## Setting and conventions

A poled single-domain rhombohedral (3m) model crystal of the PMN–PbTiO₃ type has these assumed coefficients: $d_{15}=4100$, $d_{33}=190$, $d_{31}=-90$ and $d_{22}=1340$ pC/N.

The polarisation $P$ lies along $x_3=[111]$, and $x_1$ is normal to a mirror plane. The axis $x_2$ points along the projection of $[001]$ perpendicular to $P$. The angle $\theta$ is measured from $x_3$ and the azimuth $\varphi$ from $x_2$. Shear strains are engineering strains.

## (a) Dimensional analysis

For a cut along the unit vector $n$, $d_{33}^*=n_in_jn_kd_{ijk}$. With the 3m relations $d_{24}=d_{15}$, $d_{32}=d_{31}$, $d_{21}=-d_{22}$, $d_{16}=-2d_{22}$, this gives

$$d_{33}^*=d_{33}\cos^3\theta+K\cos\theta\sin^2\theta+d_{22}\sin^3\theta\cos3\varphi,\qquad K=d_{15}+d_{31}.$$

All coefficients share one dimension. For $K>0$, $d_{33}^*/K$ therefore depends on the angles and on two ratios, $a=d_{33}/K$ and $q=d_{22}/K$. Take $a,q\ge0$.

Along $[001]$, $\cos\theta=1/\sqrt3$ and $\varphi=0$, so

$$d_{[001]}=\frac{d_{33}+2(d_{15}+d_{31})+2\sqrt2\,d_{22}}{3\sqrt3}.$$

The $d_{33}$ and $K$ terms are equal at $a=2$; the $d_{22}$ and $K$ terms are equal at $q=1/\sqrt2$.

## (b) Best cut

The maximum has $\cos3\varphi=1$ and $0\le\theta\le\pi/2$. With $t=\tan\theta$,

$$g=\frac{d_{33}^*}{K}=\frac{a+t^2+qt^3}{(1+t^2)^{3/2}},\qquad \frac{dg}{dt}=\frac{t\,(2-3a+3qt-t^2)}{(1+t^2)^{5/2}}.$$

For $a<2/3$ the maximum lies at

$$t_m=\tfrac12\left[3q+\sqrt{9q^2+4(2-3a)}\right].$$

| Regime | Result |
|---|---|
| $a>\frac23+\frac34q^2$ | $dg/dt<0$ for $t>0$: maximum on the polar axis, $g=a$ |
| $\frac23<a<\frac23+\frac34q^2$ | local maxima on and off the axis |
| $q=0$, $a=\frac23-\delta$, $\delta\to0^+$ | $\sin^2\theta_m\simeq3\delta$, gain over the axis $g_m-a\simeq\frac94\delta^2$ |
| $a,q\to0$ | $g_m\simeq\dfrac{2+a+2\sqrt2q}{3\sqrt3}+\dfrac{(\sqrt2q-a)^2}{4\sqrt3}$ |
| $q\to\infty$, fixed $a$ | $t_m\simeq3q$, $g_m\simeq q+\dfrac1{6q}$ |

The case $q=0$ also describes a tetragonal crystal with a fourfold polar axis and mirror planes containing it, where the maximum leaves the axis at $K=\frac32d_{33}$.

In the fourth row, the first-order part is $d_{[001]}/K$: at $a=q=0$ the best cut is $[001]$, so tilting away from it gains only at second order. At $a=0$, the limits $t_m=\sqrt2$ and $t_m=3q$ cross at $q=\sqrt2/3$.

## (c) Shear origin

Let the strain be $x_{ij}=Q_{ijkl}P_kP_l$, with constant $Q$ and stress-free susceptibilities $\chi$. Linearising about $P$ gives

$$d_{15}=4Q_{1313}\varepsilon_0\chi_{11}P,\quad d_{22}=2Q_{2223}\varepsilon_0\chi_{11}P,$$
$$d_{33}=2Q_{3333}\varepsilon_0\chi_{33}P,\quad d_{31}=2Q_{1133}\varepsilon_0\chi_{33}P.$$

At fixed $\chi$, $P$ cancels from $a$ and $q$. Multiply $\chi_{33}$ by $s$ at fixed $\chi_{11}$ and $P$:

$$d_{[001]}(s)=\frac{2d_{15}+2\sqrt2\,d_{22}+s(d_{33}+2d_{31})}{3\sqrt3}.$$

As $s\to0$, the polarisation-rotation part remains. The condition $a=2/3$ is reached at $s_c=d_{15}/(\frac32d_{33}-d_{31})$.

## (d) Numbers for the model

- $K=4010$ pC/N, $a=0.0474$, $q=0.334$. Both ratios lie below their crossovers.
- $d_{[001]}=2309$ pC/N, of which the $\chi_{33}$ part supplies 1.92 pC/N.
- The best cut is at $\theta_m=62.9^\circ$, with $d_{33}^*=2411$ pC/N. The second-order formula gives 2414 pC/N.
- $s_c=10.9$: $\chi_{33}/\chi_{11}$ must grow by this factor before the polar axis reaches the threshold of local stability.

**Answer:** the large $[001]$ response of this model comes from $d_{15}$ and $d_{22}$, both proportional to $\chi_{11}P$.

Near $[001]$ the $\chi_{33}$ part almost vanishes, and the $d_{15}$ and $d_{22}$ parts make up nearly the whole response. The curves show $d_{33}^*$ and these three parts against the tilt $\theta$ in the mirror plane at $\varphi=0$, with the coefficients of the model held fixed. The total peaks at 62.9°, somewhat beyond $[001]$, because the $d_{22}$ part is still rising there.

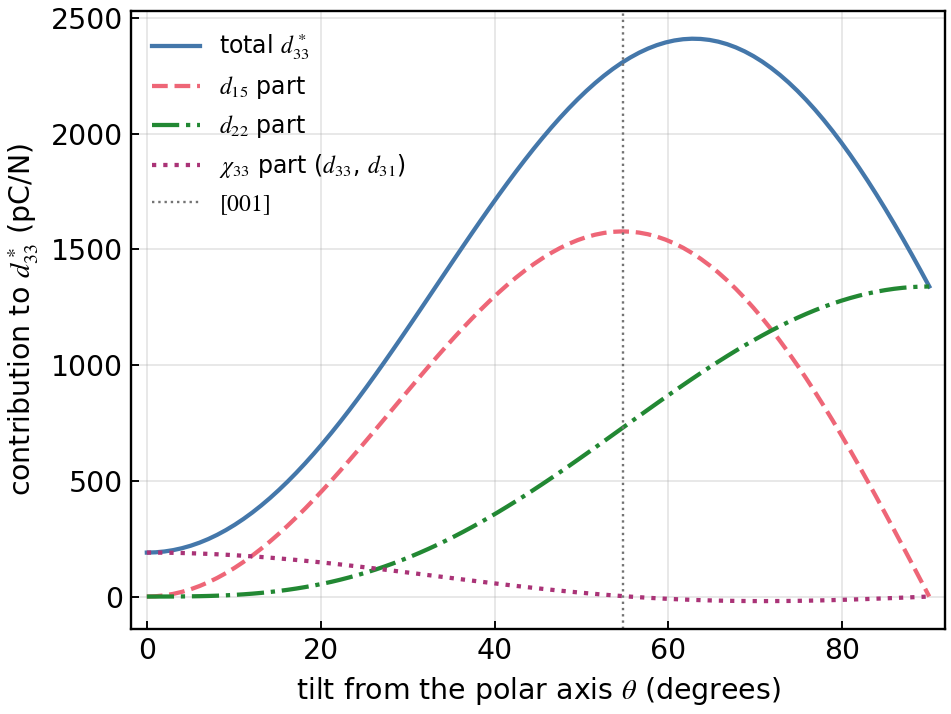

